# Average fault probability of a dense line array

## Statement

Parallel conducting lines of width $w$ and spacing $s$ form an infinite array of pitch $p=w+s$. Circular defects fall on it at random positions. Their diameters $x$ have a probability density that peaks at $x_0$ and falls as the inverse cube beyond it:

$$
f(x)=\begin{cases} x/x_0^2, & 0\le x\le x_0,\\[2pt] x_0^2/x^3, & x\ge x_0 .\end{cases}\tag{1}
$$

**Theorem.** Under premises 1 to 5 below, a defect of extra material causes a short with probability

$$
\theta_{\mathrm{sh}}=\frac{x_0^2}{2s\,(2s+w)},\qquad s\ge x_0, \tag{2}
$$

and a defect of missing material causes an open with probability

$$
\theta_{\mathrm{op}}=\frac{x_0^2}{2w\,(2w+s)},\qquad w\ge x_0. \tag{3}
$$

Each probability refers to one defect of the kind named, with defects of all sizes counted. Each formula has its own condition: (2) holds for any positive $w$, and (3) for any positive $s$.

## Premises and conventions

1. **Pattern.** The lines lie in a plane and run without end along the $z$ axis. The coordinate across them is $y$. For every integer $j$, line $j$ occupies $jp-w\le y\le jp$, and gap $j$ extends from $y=jp$ to $y=jp+s$.
2. **Defects.** A defect is a closed disc of diameter $x$. An extra-material defect makes the whole disc conducting. A missing-material defect removes all conductor within the disc.
3. **Faults.** A short is a conducting connection between two different lines. An open is an interruption that leaves no conducting path along a line from one side of the defect to the other. Each defect is judged by itself against the undisturbed pattern, and it counts as one fault however many lines it affects.
4. **Position.** The coordinate $y$ of the centre of the disc, taken modulo $p$, is uniformly distributed and independent of the diameter.
5. **Size.** The diameter has the density (1), with the same $x_0$ for both kinds of defect.

Let $K(x)$ be the probability that a defect of given diameter $x$ causes a fault. By the law of total probability, the average fault probability is

$$
\theta=\int_0^\infty K(x)\,f(x)\,dx. \tag{4}
$$

## Proof

The proof reduces both kinds of fault to one covering problem on the $y$ axis, finds $K(x)$ for that problem, and evaluates (4).

### Step 1. The size distribution

The two branches of (1) both equal $1/x_0$ at $x=x_0$, so $f$ is continuous. Their integrals are

$$
\int_0^{x_0}\frac{x}{x_0^2}\,dx=\frac12,\qquad \int_{x_0}^\infty\frac{x_0^2}{x^3}\,dx=\frac12 .
$$

The density is therefore normalised, and half of all defects belong to the inverse-cube tail. The probability that a diameter exceeds $x$ is

$$
G(x)=\int_x^\infty f(t)\,dt=\begin{cases}1-\dfrac{x^2}{2x_0^2}, & 0\le x\le x_0,\\[8pt] \dfrac{x_0^2}{2x^2}, & x\ge x_0.\end{cases}\tag{5}
$$

### Step 2. The condition for a short

A disc whose centre has the transverse coordinate $y$ projects onto the interval $[y-x/2,\;y+x/2]$ of the $y$ axis. Call this interval its shadow. A line is a strip of infinite length, so the disc touches the line when the shadow meets the line's interval, and misses it otherwise.

Suppose that an extra-material disc connects two lines. Its shadow then meets both of them and, being an interval, contains every gap between them. Conversely, a shadow that contains a gap with its end points meets the two lines that border the gap, and the conducting disc joins them. A short is therefore equivalent to the event that the shadow contains at least one gap. The gaps are intervals of length $s$, repeated with period $p$.

### Step 3. The condition for an open

Suppose that the shadow of a missing-material disc contains the whole interval of a line. The diameter of the disc parallel to the $y$ axis then covers a complete cross-section of that line. Every path along the line has to pass through this cross-section, so the line is interrupted.

Suppose instead that the shadow does not contain the interval of the line. At least one edge of the line then lies outside the shadow, because an interval that contained both edges would contain everything between them. A strip of positive width along that edge is untouched over its entire length, and the line still conducts.

An open is therefore equivalent to the event that the shadow contains at least one line interval. These intervals have length $w$ and are repeated with period $p$.

### Step 4. The covering probability at fixed diameter

Steps 2 and 3 pose the same problem. Target intervals of length $L$ are repeated with period $p$, and a fault occurs when the shadow contains at least one of them. Shorts have $L=s$ and opens have $L=w$.

Let target $j$ have its midpoint at $c_j=c_0+jp$. The shadow contains it when

$$
y-\frac x2\le c_j-\frac L2\quad\text{and}\quad y+\frac x2\ge c_j+\frac L2 .
$$

The two inequalities combine to

$$
|y-c_j|\le\frac{x-L}{2}. \tag{6}
$$

For $x<L$ no position satisfies (6). For $x\ge L$ the centres that satisfy it form a band of width $x-L$ about $c_j$. Neighbouring bands have their midpoints a distance $p$ apart, so they are disjoint as long as $x-L<p$, and they then fill the fraction $(x-L)/p$ of each period. For $x-L\ge p$ they cover the whole axis. By premise 4 the covered fraction is the fault probability:

$$
K_L(x)=\begin{cases}0, & x\le L,\\[2pt] \dfrac{x-L}{p}, & L\le x\le L+p,\\[6pt] 1, & x\ge L+p.\end{cases}\tag{7}
$$

This argument does not require $L<p$, so (7) also holds for targets that overlap one another.

### Step 5. The average over diameters

Assume $L\ge x_0$ and write $b=L+p$. The function $K_L$ vanishes below $L$, so the rising branch of (1) contributes nothing to (4). Denoting the average by $\Theta(L)$, we have

$$
\Theta(L)=\int_L^{b}\frac{x-L}{p}\,\frac{x_0^2}{x^3}\,dx+\int_b^\infty\frac{x_0^2}{x^3}\,dx .
$$

The first integral is

$$
\frac{x_0^2}{p}\left[-\frac1x+\frac{L}{2x^2}\right]_L^{b}
=\frac{x_0^2}{p}\left(\frac1{2L}-\frac1b+\frac{L}{2b^2}\right)
=\frac{x_0^2}{p}\,\frac{(b-L)^2}{2Lb^2}
=\frac{x_0^2\,p}{2Lb^2},
$$

where the last equality uses $b-L=p$. The second integral is $G(b)=x_0^2/(2b^2)$. Their sum is

$$
\frac{x_0^2\,p}{2Lb^2}+\frac{x_0^2}{2b^2}=\frac{x_0^2\,(p+L)}{2Lb^2}.
$$

Since $p+L=b$, one factor $b$ cancels:

$$
\Theta(L)=\frac{x_0^2}{2L\,(L+p)},\qquad L\ge x_0. \tag{8}
$$

### Step 6. Shorts and opens

For shorts, $L=s$ and $L+p=2s+w$, which turns (8) into (2). For opens, $L=w$ and $L+p=2w+s$, which turns (8) into (3). This proves the theorem. ∎

## Consequences

### The role of the size distribution

Step 5 used the density on $x\ge L$ and nowhere else. Any normalised density that equals $C/x^3$ on that range, with $C$ a constant, therefore gives $\Theta=C/[2L(L+p)]$. Equation (1) has $C=x_0^2$. A density that vanishes below $x_0$ and is an inverse cube above it has $C=2x_0^2$ by normalisation, and it gives twice the values (2) and (3).

Defects larger than a diameter $X\ge L+p$ cause a fault wherever they land, so they contribute $G(X)$ to $\Theta$. For $L\ge x_0$ their share of all faults is

$$
\frac{G(X)}{\Theta(L)}=\frac{L\,(L+p)}{X^2}. \tag{9}
$$

At $X=L+p$ this share is $L/(L+p)$. If the defects above $X$ are removed and the number of smaller ones is left unchanged, (9) is the fraction by which the mean number of faults falls.

### Targets narrower than the peak diameter

To treat $L<x_0$, insert $f=-dG/dx$ in (4) and integrate by parts. The boundary terms vanish because $K_L(0)=0$ and $G(\infty)=0$. The derivative of $K_L$ is $1/p$ between $L$ and $L+p$ and zero elsewhere, so for any positive $L$

$$
\Theta(L)=\frac1p\int_L^{L+p}G(x)\,dx. \tag{10}
$$

For $L\ge x_0$ the lower line of (5) gives (8) again, in the form

$$
\Theta(L)=\frac{x_0^2}{2p}\left(\frac1L-\frac1{L+p}\right). \tag{11}
$$

For $L<x_0\le L+p$ the integral (10) is split at $x_0$, and both lines of (5) enter:

$$
\Theta(L)=\frac1p\left[\frac{4x_0}{3}-L+\frac{L^3}{6x_0^2}-\frac{x_0^2}{2(L+p)}\right].
$$

Subtracting this from the right side of (11) leaves $(3x_0^4-8x_0^3L+6x_0^2L^2-L^4)/(6pLx_0^2)$. The numerator factors as $(x_0-L)^3(3x_0+L)$, so

$$
\Theta(L)=\frac{x_0^2}{2L(L+p)}-\frac{(x_0-L)^3\,(3x_0+L)}{6pLx_0^2},\qquad L<x_0\le L+p. \tag{12}
$$

The subtracted term is positive. In this range the closed form (8) overstates the fault probability, by an amount of third order in $x_0-L$.

### Defects that span several gaps

Take $s\ge x_0$, and let $M$ be the number of gaps contained in the shadow of an extra-material defect. These gaps are consecutive because the shadow is an interval. The event $M\ge m$ thus means that the shadow contains a block of $m$ gaps and the $m-1$ lines between them. Such blocks have length $L_m=s+(m-1)p$ and are repeated with period $p$. Since $L_m+p=L_{m+1}$, equation (11) gives

$$
P(M\ge m)=\Theta(L_m)=\frac{x_0^2}{2p}\left(\frac1{L_m}-\frac1{L_{m+1}}\right).
$$

Among the defects that cause a short, the fraction that joins three or more lines is

$$
\frac{\Theta(s+p)}{\Theta(s)}=\frac{s}{s+2p}. \tag{13}
$$

The mean of a non-negative integer variable is the sum of the probabilities $P(M\ge m)$ over $m\ge1$. Here the sum telescopes:

$$
\langle M\rangle=\frac{x_0^2}{2ps}=\left(1+\frac sp\right)\theta_{\mathrm{sh}}. \tag{14}
$$

A defect that causes a short therefore bridges $1+s/p$ gaps on average. Adding the widths of the bands (6) without regard to their overlap counts a defect once for each gap that it bridges. That procedure yields $\langle M\rangle$, which exceeds $\theta_{\mathrm{sh}}$ by the factor $1+s/p$.

For $w\ge x_0$ the same argument applies to opens, with $s$ replaced by $w$. A fraction $w/(w+2p)$ of them cuts two or more lines, and the mean number of lines cut per open is $1+w/p$.

### Critical area and yield

Consider a rectangular window of area $A$ in the infinite array, with two sides parallel to the lines and a whole number of periods between them. The critical area for diameter $x$ is the area of the set of centres in the window that produce a fault. By Step 4 it equals $AK_L(x)$. Its average over diameters is $A\theta_{\mathrm{sh}}$ for shorts and $A\theta_{\mathrm{op}}$ for opens.

As a further premise, let the centres of the two kinds of defect form independent Poisson processes with uniform densities $D_{\mathrm{sh}}$ and $D_{\mathrm{op}}$ per unit area. These densities count all sizes, and the diameters are drawn independently. For one kind, with density $D$ and fault probability $\theta$, the number $n$ of defects in the window has a Poisson distribution of mean $DA$. Each defect is harmless with probability $1-\theta$, so the probability of no fault is

$$
\sum_{n=0}^\infty e^{-DA}\frac{(DA)^n}{n!}(1-\theta)^n=e^{-DA}\,e^{DA(1-\theta)}=e^{-DA\theta}.
$$

Define the yield $Y$ as the probability that no defect centred in the window causes a fault. The two kinds are independent, so their probabilities multiply. For $s,w\ge x_0$,

$$
Y=e^{-\lambda},\qquad \lambda=\frac{Ax_0^2}{2}\left[\frac{D_{\mathrm{sh}}}{s(2s+w)}+\frac{D_{\mathrm{op}}}{w(2w+s)}\right], \tag{15}
$$

where $\lambda$ is the mean number of faults in the window.

Let $w$ and $s$ be multiplied by a common factor $\kappa$, with the defect population unchanged and both dimensions remaining at least $x_0$. Both fault probabilities are then multiplied by $\kappa^{-2}$. At fixed $A$, so is $\lambda$. If the window is scaled with the pattern, its area is multiplied by $\kappa^2$, and $\lambda$ and $Y$ are unchanged.

### The best division of a fixed pitch

Hold $p>2x_0$ fixed and vary $s$ over $x_0\le s\le p-x_0$, with $w=p-s$. Then $\lambda/A=D_{\mathrm{sh}}\Theta(s)+D_{\mathrm{op}}\Theta(p-s)$. Differentiation of (11) at fixed $p$ gives

$$
\Theta'(L)=-\frac{x_0^2\,(2L+p)}{2L^2(L+p)^2},\qquad \Theta''(L)=\frac{x_0^2}{p}\left(\frac1{L^3}-\frac1{(L+p)^3}\right)>0 .
$$

Hence $\lambda$ is strictly convex in $s$, and a stationary point within the range is its unique minimum there. Setting $d\lambda/ds=0$ gives the condition

$$
D_{\mathrm{sh}}\,\frac{2s+p}{s^2(s+p)^2}=D_{\mathrm{op}}\,\frac{2w+p}{w^2(w+p)^2}. \tag{16}
$$

The magnitude of $\Theta'$ decreases with $L$. Equal densities therefore give $w=s=p/2$, and $D_{\mathrm{sh}}>D_{\mathrm{op}}$ gives $s>w$.

### A finite number of lines

Replace the infinite array by $N\ge2$ lines of infinite length, with defects falling uniformly on the whole plane. For $J$ targets and $x\ge L$, the first band (6) has width $x-L$, and each further band adds $\min(x-L,\,p)$ to the union. The critical area per unit length of the array is therefore

$$
(x-L)+(J-1)\min(x-L,\,p).
$$

For $L\ge x_0$ the first term has the average

$$
\int_L^\infty (x-L)\,\frac{x_0^2}{x^3}\,dx=\frac{x_0^2}{2L}=(L+p)\,\Theta(L).
$$

The second term equals $(J-1)\,p\,K_L(x)$ and has the average $(J-1)\,p\,\Theta(L)$. The two add up to $(Jp+L)\,\Theta(L)$. Shorts have $J=N-1$ and $L=s$, and opens have $J=N$ and $L=w$. The average critical areas per unit length are thus

$$
(Np-w)\,\theta_{\mathrm{sh}}\quad\text{and}\quad(Np+w)\,\theta_{\mathrm{op}}. \tag{17}
$$

Compared with $N$ periods of the infinite array, the critical area for shorts is smaller by the fraction $w/(Np)$, and that for opens is larger by the same fraction.

## Numerical illustration: DRAM bit lines

Model the bit lines of a DRAM as an array obeying premises 1 to 5, with a pitch of 40 nm. Assume a line width of 18 nm, which leaves a spacing of 22 nm, and assume a peak defect diameter of 10 nm. Assume Poisson densities of 8 cm⁻² for extra material and 2 cm⁻² for missing material, and a square window with an assumed side of 5 mm. The window has an area of 0.250 cm² and spans 1.25 × 10⁵ periods. All results below belong to this model.

Both $s$ and $w$ exceed $x_0$, so (2) and (3) apply.

| Quantity | Shorts | Opens |
|---|---|---|
| Smallest diameter that causes a fault, $L$ (nm) | 22 | 18 |
| Diameter from which a fault is certain, $L+p$ (nm) | 62 | 58 |
| Average fault probability $\theta$ | 0.0367 | 0.0479 |
| Share of faults from diameters above $L+p$, by (9) (%) | 35.5 | 31.0 |
| Share of faults spanning two or more gaps or lines, by (13) (%) | 21.6 | 18.4 |
| Mean number of gaps bridged or lines cut per fault, by (14) | 1.55 | 1.45 |
| Average critical area $A\theta$ (mm²) | 0.916 | 1.20 |
| Mean number of faults $DA\theta$ | 0.0733 | 0.0239 |

The lines are narrower than the gaps, so a single missing-material defect is more likely to cause a fault than a single extra-material defect. Shorts are nevertheless the more frequent fault, because the assumed density of extra-material defects is higher. Equation (15) gives a mean of 0.0973 faults in the window and a yield of 90.7 %.

By (9), defects larger than 500 nm account for 0.55 % of the shorts and 0.42 % of the opens. By (17), a separate block with an assumed count of 1000 lines has critical areas that differ from the infinite-array values by 0.045 %.

At the same pitch, condition (16) is met by a spacing of 26.2 nm and a width of 13.8 nm. Both exceed $x_0$, so this is the minimum of $\lambda$ within the range of the theorem. The fault probabilities there are 0.0288 for shorts and 0.0674 for opens. The mean number of faults falls to 0.0913, and the yield rises to 91.3 %.

The plot below shows $\lambda$ from (15) and its two terms for $x_0\le s\le p-x_0$, with the pitch held at 40 nm and the window and defect population unchanged. Widening the gaps suppresses shorts but narrows the lines and adds opens, so the sum has a minimum, which lies beyond $p/2$ because $D_{\mathrm{sh}}>D_{\mathrm{op}}$. The minimum is shallow: the assumed layout, with $s=22$ nm, has only 6.5 % more faults than the best one, whereas $\lambda$ rises steeply as $s$ approaches $x_0$.

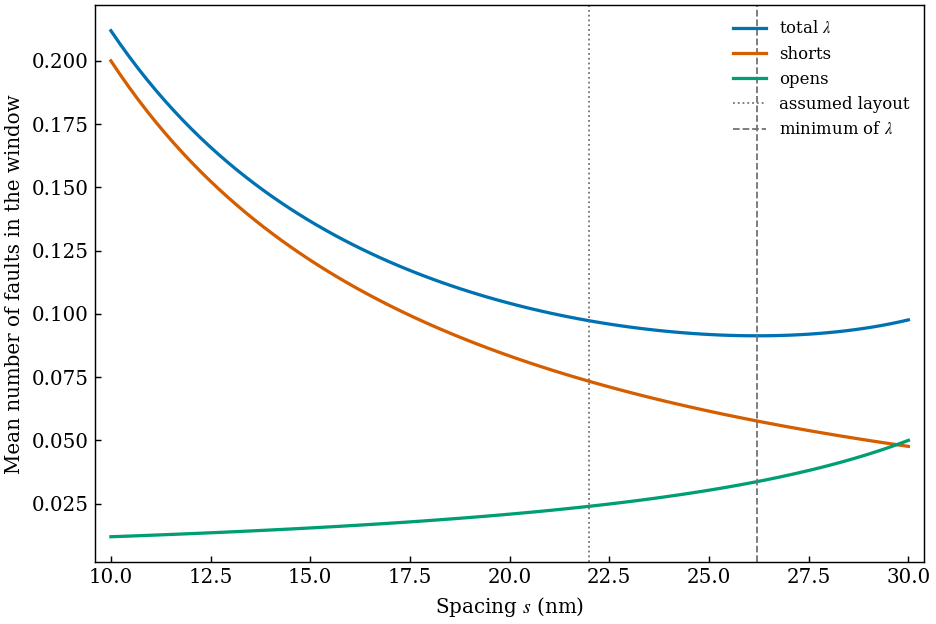

